HÖNL–LONDON FACTORS OF SYMMETRIC TOPS AND LINEAR MOLECULES

Conventions

The transitions are electric-dipole transitions of a freely rotating molecule without external field. A state is the product of a vibrational function |v⟩, taken to be independent of J, and a symmetric-top function

|J K M⟩ = √[(2J+1)/(8π²)] · D^J_MK(φ,θ,χ)*.

D is Wigner's rotation matrix with Condon–Shortley phases, and J is an integer. K and M are the signed projections of the angular momentum, in units of ħ, on the figure axis z and on the laboratory axis Z. Unprimed symbols belong to the lower level, primed symbols to the upper level. The branches R, Q, P have J′ = J+1, J, J−1, and lines are labelled by the lower J.

The molecule-fixed spherical components of the dipole are μ_0 = μ_z and μ_±1 = ∓(μ_x ± iμ_y)/√2. The laboratory components are

μ_p(lab) = Σ_q D^1_pq* μ_q.

A 3j symbol is written (j₁ j₂ j₃; m₁ m₂ m₃).

Problem 1. Separating rotation from vibration

The line strength S is the sum of |⟨v′J′K′M′| μ_p(lab) |vJKM⟩|² over M′, p and M. Show that S is a vibrational factor times a rotational factor L. Find the selection rule on K and the symmetries of L.

Solution. Use D^J_MK* = (−1)^(M−K) D^J_(−M,−K). The integral of three D functions over the Euler angles is 8π² times two 3j symbols, one holding the first indices and one the second. The matrix element is therefore

A = V (−1)^(M′−K′) √[(2J′+1)(2J+1)] (J′ 1 J; −M′ p M)(J′ 1 J; −K′ q K),   (1)

with V = ⟨v′|μ_q|v⟩. The last symbol vanishes unless q = K′ − K, so a single term of the sum over q survives. Transitions with q = 0 are called parallel, those with q = ±1 perpendicular. The lines with given v, v′, K and q form a sub-band.

By 3j orthogonality, the squares of the first symbol sum to 1 over M′, p and M. Hence

S = |V|² L,   L = (2J′+1)(2J+1) (J′ 1 J; −K′ q K)².   (2)

L is the Hönl–London factor. It contains the M degeneracy of both levels.

Exchanging two columns of a 3j symbol, or reversing all its projections, multiplies it by

η = (−1)^(J′+J+1).

So L is unchanged when K, q and K′ are all reversed, and when the upper and lower levels trade places.

Problem 2. The sum rule and two moments

Interpret L/(2J+1) as a probability and sum L over the three branches. Then find the first two moments of t = [J′(J′+1) − J(J+1) − 2]/2 in this distribution.

Solution. In terms of a Clebsch–Gordan coefficient, (2) reads

L = (2J+1) ⟨J K, 1 q | J′ K′⟩².

Introduce two auxiliary angular momenta with the ordinary commutation rules: j in the state |J K⟩ and a spin s = 1 in the state |1 q⟩. Then L/(2J+1) is the probability that j + s has the quantum number J′ in the product state |K,q⟩. The probabilities add to 1:

L_R + L_Q + L_P = 2J+1.   (3)

This holds for each K and each q separately.

From (j + s)² = j² + s² + 2 j·s, the quantity t is the eigenvalue of j·s:

t = J (R),   t = −1 (Q),   t = −(J+1) (P).

Write j·s = j_z s_z + (j₊s₋ + j₋s₊)/2. Acting on |K,q⟩, the three terms give mutually orthogonal vectors. The first term gives the mean t₁ = ⟨t⟩ = qK. The squared norms of all three add to t₂ = ⟨t²⟩.

The squared norm of j_±|J K⟩ is J(J+1) − K(K±1). That of s_±|1 q⟩ is 2, except that it is 0 when the step leaves the range −1 ≤ q ≤ 1. For q = 0 both ladder terms contribute, and for q = ±1 one does. With κ = qK,

q = 0:   t₁ = 0,   t₂ = J(J+1) − K²,
q = ±1:   t₁ = κ,   t₂ = κ² + [J(J+1) − κ(κ+1)]/2 = [J(J+1) + κ(κ−1)]/2.   (4)

Problem 3. Closed forms for the symmetric top

Obtain the three factors from (3) and (4). Evaluate them for J = 5, K = 2, and find their shares of the sum for J → ∞ at fixed K.

Solution. Let J ≥ 1. To isolate one branch, average a quadratic in t that vanishes on the other two.

For R take (t+1)(t+J+1), which equals (J+1)(2J+1) on R.
For Q take (J−t)(t+J+1), which equals J(J+1) on Q.
For P take (t−J)(t+1), which equals J(2J+1) on P.

Each average is the stated value times L/(2J+1) of that branch. Thus

L_R = [t₂ + (J+2)t₁ + J + 1]/(J+1),
L_Q = (2J+1)[J(J+1) − t₁ − t₂]/[J(J+1)],
L_P = [t₂ − (J−1)t₁ − J]/J.

Insert (4) and factorise. Parallel sub-band, K′ = K:

L_R = [(J+1)² − K²]/(J+1),
L_Q = K²(2J+1)/[J(J+1)],
L_P = (J² − K²)/J.   (5)

Perpendicular sub-band, K′ = K + q with q = ±1 and κ = qK:

L_R = (J+1+κ)(J+2+κ)/[2(J+1)],
L_Q = (2J+1)(J−κ)(J+1+κ)/[2J(J+1)],
L_P = (J−κ)(J−1−κ)/(2J).   (6)

The factors vanish where J′ < |K′| would result: L_P at |K| = J in (5), L_Q at κ = J and L_P at κ = J or J−1 in (6).

For J = 0 the triangle rule forces J′ = 1. The line R(0) then has L = 1 by (3), in agreement with both R formulas. The Q and P formulas are not to be used at J = 0.

For J = 5, K = 2 each row below sums to 11:

q | L_R | L_Q | L_P
0 | 5.333 | 1.467 | 4.200
+1 | 6.000 | 4.400 | 0.600
−1 | 1.667 | 5.133 | 4.200

For J → ∞ at fixed K, the shares L/(2J+1) of R, Q, P tend to 1/2, 0, 1/2 in a parallel sub-band and to 1/4, 1/2, 1/4 in a perpendicular one.

With J varied and drawn as continuous, the figure shows the shares L/(2J+1) from (6) for the perpendicular sub-band K = 2, q = +1. At J = 3 the R branch carries 3/4 of the sum, and the P line is absent because it would need J′ < K′. As J grows, the share of Q rises towards 1/2, while those of R and P approach 1/4 from above and from below, respectively.

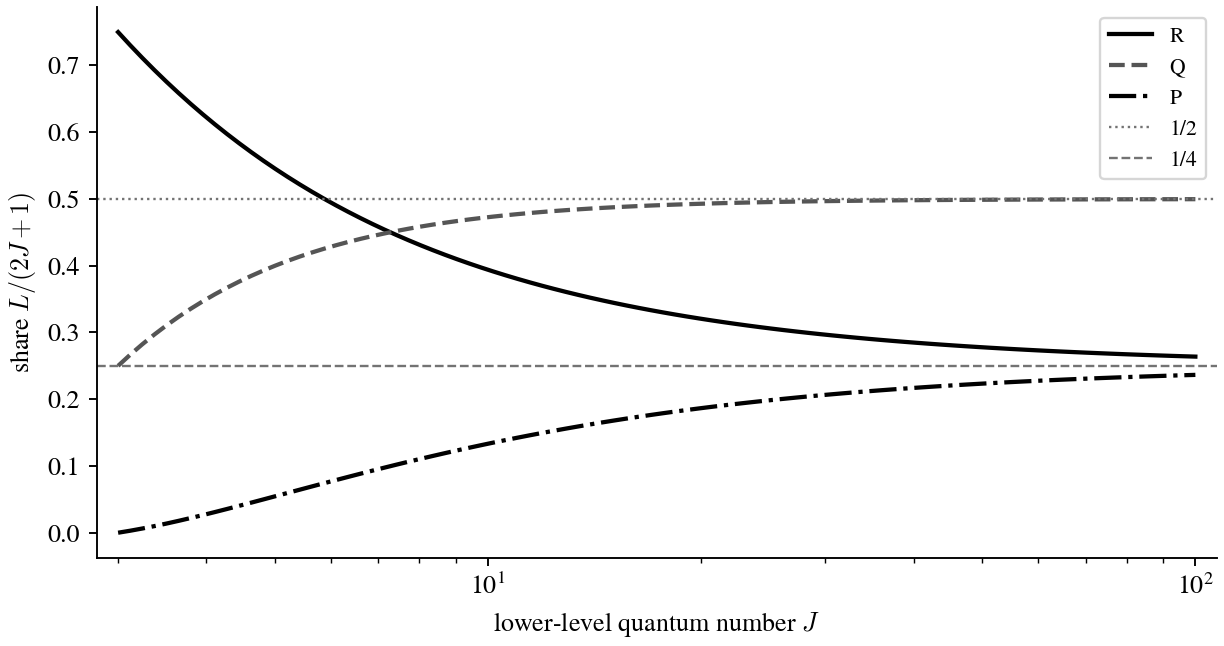

Problem 4. Linear molecules

In a linear molecule without electronic angular momentum, K equals the vibrational angular momentum l, and J ≥ |l|. States with |l| = 0, 1, 2 are called Σ, Π, Δ. List the factors of Σ←Σ, Π←Π, Π←Σ, Σ←Π and Δ←Π. For rotational terms F = B[J(J+1) − l²], with the same B in both states, find the L-weighted mean of F′ − F over the lines from one level.

Solution. Put K = 0 and K = 1 in (5), and κ = 0, −1, +1 in (6):

Sub-band | L_R | L_Q | L_P
Σ←Σ | J+1 | 0 | J
Π←Π | J(J+2)/(J+1) | (2J+1)/[J(J+1)] | (J²−1)/J
Π←Σ | (J+2)/2 | (2J+1)/2 | (J−1)/2
Σ←Π | J/2 | (2J+1)/2 | (J+1)/2
Δ←Π | (J+2)(J+3)/[2(J+1)] | (J−1)(J+2)(2J+1)/[2J(J+1)] | (J−1)(J−2)/(2J)

Each row refers to one signed pair l, l′ and sums to 2J+1.

Since l′² − l² = 2κ + q², the rotational shift of a line is F′ − F = B(2t + 2 − 2κ − q²). With ⟨t⟩ = κ,

⟨F′ − F⟩ = B(2 − q²).   (7)

The mean shift is 2B in a parallel and B in a perpendicular sub-band, independent of J and l.

In Σ←Π the shifts of R, Q, P are B(2J+3), B and B(1−2J). The R and P factors add to (2J+1)/2, and their mean shift is

B[J(2J+3) + (J+1)(1−2J)]/(2J+1) = B.

So the pair R, P and the single Q line each carry half of the sum (3), and each has the mean shift B.

By the symmetry of L, these results also apply to the lines that end on one upper level. The roles of the two states are then exchanged, the sum is 2J′+1, and the mean is that of F − F′.

Problem 5. Bending states of a model acetylene

Assume the following model of the process gas C₂H₂. The molecule is a linear, centrosymmetric chain H–C–C–H in a totally symmetric electronic state. It has two harmonic, doubly degenerate bends: ν₄, even (g) under inversion through the centre, and ν₅, odd (u). The stretches are unexcited, and the dipole is linear in the bending coordinates. With ν₄ and ν₅ also denoting the wavenumbers, the term values are

E = ν₄v₄ + ν₅v₅ + B[J(J+1) − l²].

The model has no anharmonic or l-type coupling, and lines that coincide in position are counted separately. Find |V|² for absorption from the ground state and from the two states with one bending quantum.

Solution. The dipole is u, so its linear term contains ν₅ and not ν₄. Axial symmetry gives μ_z = 0, so all bands are perpendicular. With the ladder operators of ν₅ and a real constant d,

μ_x = d(a_x + a_x†),   μ_y = d(a_y + a_y†).

The operators a_±† = ∓(a_x† ± i a_y†)/√2 create quanta with angular momentum ±1. Substitution gives

μ_±1 = d(a_±† − a_∓).

Define circular quanta of ν₄ in the same way. Label a state v = (m₊m₋; n₊n₋) by the occupation numbers m of ν₄ and n of ν₅. Then v₄ = m₊ + m₋, v₅ = n₊ + n₋ and l = m₊ − m₋ + n₊ − n₋. The state is g for even v₅ and u for odd v₅.

In absorption μ_q adds one quantum to n_q, so

V = d√(n_q + 1),   Σ_q |V|² = d²(v₅ + 2).   (8)

Lower state | Upper state | q | l′ | |V|²/d²
(00;00) | (00;10) | +1 | 1 | 1
(00;10) | (00;11) | −1 | 0 | 1
(00;10) | (00;20) | +1 | 2 | 2
(10;00) | (10;01) | −1 | 0 | 1
(10;00) | (10;10) | +1 | 2 | 1

Let ṽ be the state v with + and − exchanged in both modes. Each row has a mirror row ṽ → ṽ′ with q reversed and the same V.

Problem 6. Levels of definite parity

Form eigenstates of space inversion. Find the selection rule between them and the line strengths for the transitions of Problem 5.

Solution. Space inversion is a reflection in the molecular xz plane combined with a rotation by π about y. The reflection sends a_±† to −a_∓†, and hence |v⟩ to (−1)^l |ṽ⟩, because v₄ + v₅ and l are both even or both odd. The rotation sends |J l M⟩ to (−1)^(J−l) |J, −l, M⟩. The product state therefore goes into (−1)^J times its mirror state.

For ṽ ≠ v the eigenstates are

|v J M ε⟩ = (|v⟩|J l M⟩ + ε |ṽ⟩|J, −l, M⟩)/√2,   ε = ±1,

with parity ε(−1)^J. Levels with ε = +1 are called e, those with ε = −1 are called f. A state with ṽ = v has a single level for each J, of type e.

For l = 0 an e ladder is called Σ⁺ and an f ladder Σ⁻. Thus (00;00) and (00;11) are Σg⁺, while (10;01) and its mirror state give one Σu⁺ and one Σu⁻ ladder.

Let A be the amplitude (1) for v → v′. The mirror transition has the amplitude ηA, since V and the phase factor are unchanged and the last 3j symbol has its projections reversed. There are two cases.

(a) Both states differ from their mirror states. The cross terms such as ṽ → v′ vanish, because they would need |q| = 3 or a change in the ν₄ quanta. The amplitude is (1 + εε′η)A/2.

(b) One state is its own mirror state. There are two terms and a single factor 1/√2. The amplitude is (1 + εε′η)A/√2.

In both cases a line requires εε′η = +1. Since η = +1 for R and P and η = −1 for Q,

R and P: e↔e and f↔f;   Q: e↔f.   (9)

The strength of an allowed line is

S = γ|V|² L,   γ = 1 in case (a), γ = 2 in case (b).   (10)

For the fundamental Πu←Σg⁺ this gives

S_R = (J+2)d²,   S_Q = (2J+1)d²,   S_P = (J−1)d²,

with Q and P for J ≥ 1. R and P end on e levels and Q ends on f levels. The sum is 2(2J+1)d², because the two sub-bands q = ±1 each contribute (2J+1)d².

Problem 7. Sum rules of the ν₅ band and its hot bands

For each band, write the total strength of the lines from one lower level as a(2J+1)d². Write the total strength of the lines to one upper level as a′(2J′+1)d². Find a and a′.

Solution. A Π or Δ state offers both e and f partners, so a level facing such a state has all the branches that L permits. By (3) and (10) its coefficient is γ|V|²/d².

A Π level facing a Σ ladder has, by (9), either the pair R, P or the Q line. By Problem 4 its coefficient is half as large, for e and f alike.

Band | γ | |V|²/d² | a | a′ | Lower levels of R, P | Lower levels of Q
ν₅ Πu ← 0 | 2 | 1 | 2 | 1 | e | e
2ν₅ Σg⁺ ← ν₅ | 2 | 1 | 1 | 2 | e | f
2ν₅ Δg ← ν₅ | 1 | 2 | 2 | 2 | e and f | e and f
ν₄+ν₅ Σu⁺ ← ν₄ | 1 | 1 | 1/2 | 1 | e | f
ν₄+ν₅ Σu⁻ ← ν₄ | 1 | 1 | 1/2 | 1 | f | e
ν₄+ν₅ Δu ← ν₄ | 1 | 1 | 1 | 1 | e and f | e and f

The values of a add to 2 for the ground state, 3 for ν₅ and 2 for ν₄. Each total equals v₅ + 2, as (8) requires.

Problem 8. Intensities of the model C₂H₂ spectrum

Take the assumed values B = 1.2 cm⁻¹, ν₄ = 600 cm⁻¹, ν₅ = 730 cm⁻¹ and d = 0.2 D. Assume spin 0 for the carbon nuclei and spin 1/2 for the protons. All results below are those of this model. The gas is isotropic, absorbs linearly and is in thermal equilibrium at T = 300 K.

(a) Find the nuclear-spin weights.
(b) Compute the lines with J = 9 in all six bands.
(c) Sum each band in closed form and compare the hot bands with the fundamental.

Solution. (a) Exchanging the two protons and the two carbon nuclei is the product of space inversion and the g/u inversion. It multiplies a level by ε(−1)^(J+v₅). The Pauli principle requires the total function to change sign. The factor +1 therefore goes with the proton singlet and −1 with the triplet, and the weight is

w = 2 − ε(−1)^(J+v₅).   (11)

By (9) and v₅′ = v₅ + 1, both levels of a line have the same w. At J = 9, w = 3 for the ground state, for ν₄ e and for ν₅ f, and w = 1 for ν₄ f and ν₅ e.

(b) Let β = hc/(k_B T) and ν = E′ − E. For each vibrational state of Problem 7 define

Z = Σ w(2J+1) exp(−βE),

summed over its J values and its e and f levels. Z₀ is this sum for the ground state. The golden rule, with stimulated emission subtracted, gives the cross-section integrated over wavenumber. Per molecule in the vibrational ground state, in SI units,

I = (C/Z₀) ν w S [exp(−βE) − exp(−βE′)],   C = 2π²/(3ε₀hc).   (12)

Numerically Z₀ = 348.2. The vibrational Boltzmann factors are x₄ = exp(−βν₄) = 0.0563 and x₅ = exp(−βν₅) = 0.0302.

The line R(9) of the fundamental has S = 11d² and w = 3. It lies at ν₅ + 19B = 752.8 cm⁻¹ and has I = 6.89 × 10⁻¹⁹ cm. The table gives I in percent of this line, from (10), (11), (12) and the factors of Problem 4. For the Δ bands the e and f lines are added, so their weights total 4.

Band | R(9) | Q(9) | P(9)
ν₅ Πu ← 0 | 100 | 167 | 67.9
2ν₅ Σg⁺ ← ν₅ | 0.830 | 5.07 | 0.861
2ν₅ Δg ← ν₅ | 4.84 | 6.57 | 2.13
ν₄+ν₅ Σu⁺ ← ν₄ | 2.32 | 1.58 | 2.41
ν₄+ν₅ Σu⁻ ← ν₄ | 0.774 | 4.73 | 0.803
ν₄+ν₅ Δu ← ν₄ | 4.51 | 6.13 | 1.98

The Σu⁺ and Σu⁻ bands have the same factors L, but each branch starts from opposite members of the ν₄ doublet. Their 3:1 alternations with J are therefore opposite.

(c) Sum the first term of (12) over the lines from each lower level. By Problem 7 their strengths add to a(2J+1)d², and by Problem 4 their mean wavenumber is ν₅ + B.

Sum the second term over the lines to each upper level. Their strengths add to a′(2J′+1)d². The mean of F − F′ is B, so their mean wavenumber is ν₅ − B.

The remaining sums over levels are Z for the lower state and Z′ for the upper state:

I_band = (C d²/Z₀) [a(ν₅ + B)Z − a′(ν₅ − B)Z′].   (13)

For the fundamental this gives I₀ = 2.36 × 10⁻¹⁷ cm. Summing (12) over its Q lines gives 49.7 percent of I₀.

For a short form, replace the rotational sum of every e or f ladder by Z₀. Then Z is Z₀ times the vibrational Boltzmann factor for a Σ state, and twice that for a Π or Δ state. Equation (13) becomes

I₀ ≈ 2C d² [(ν₅ + B) − x₅(ν₅ − B)],

and the same bracket factors out of every hot band. The ratios that remain are listed in the last column.

Hot band | I_band/I₀ from (13) | Short form
2ν₅ Σg⁺ ← ν₅ | 0.0302 | x₅
2ν₅ Δg ← ν₅ | 0.0603 | 2x₅
ν₄+ν₅ Σu⁺ ← ν₄ | 0.0281 | x₄/2
ν₄+ν₅ Σu⁻ ← ν₄ | 0.0281 | x₄/2
ν₄+ν₅ Δu ← ν₄ | 0.0563 | x₄

For the assumed parameters the two columns agree to one part in 10⁴.

The two bands from ν₅ add to 9.0 percent of the fundamental, or 3x₅ in the short form. The three bands from ν₄ add to 11.3 percent, or 2x₄. Each short form is the product of the Boltzmann factor, the two components l = ±1 of the lower state, and the ratio (v₅ + 2)/2 of the summed strengths. Together these five hot bands, from the lower states ν₄ and ν₅, carry 20.3 percent of the intensity of the model's ν₅ fundamental.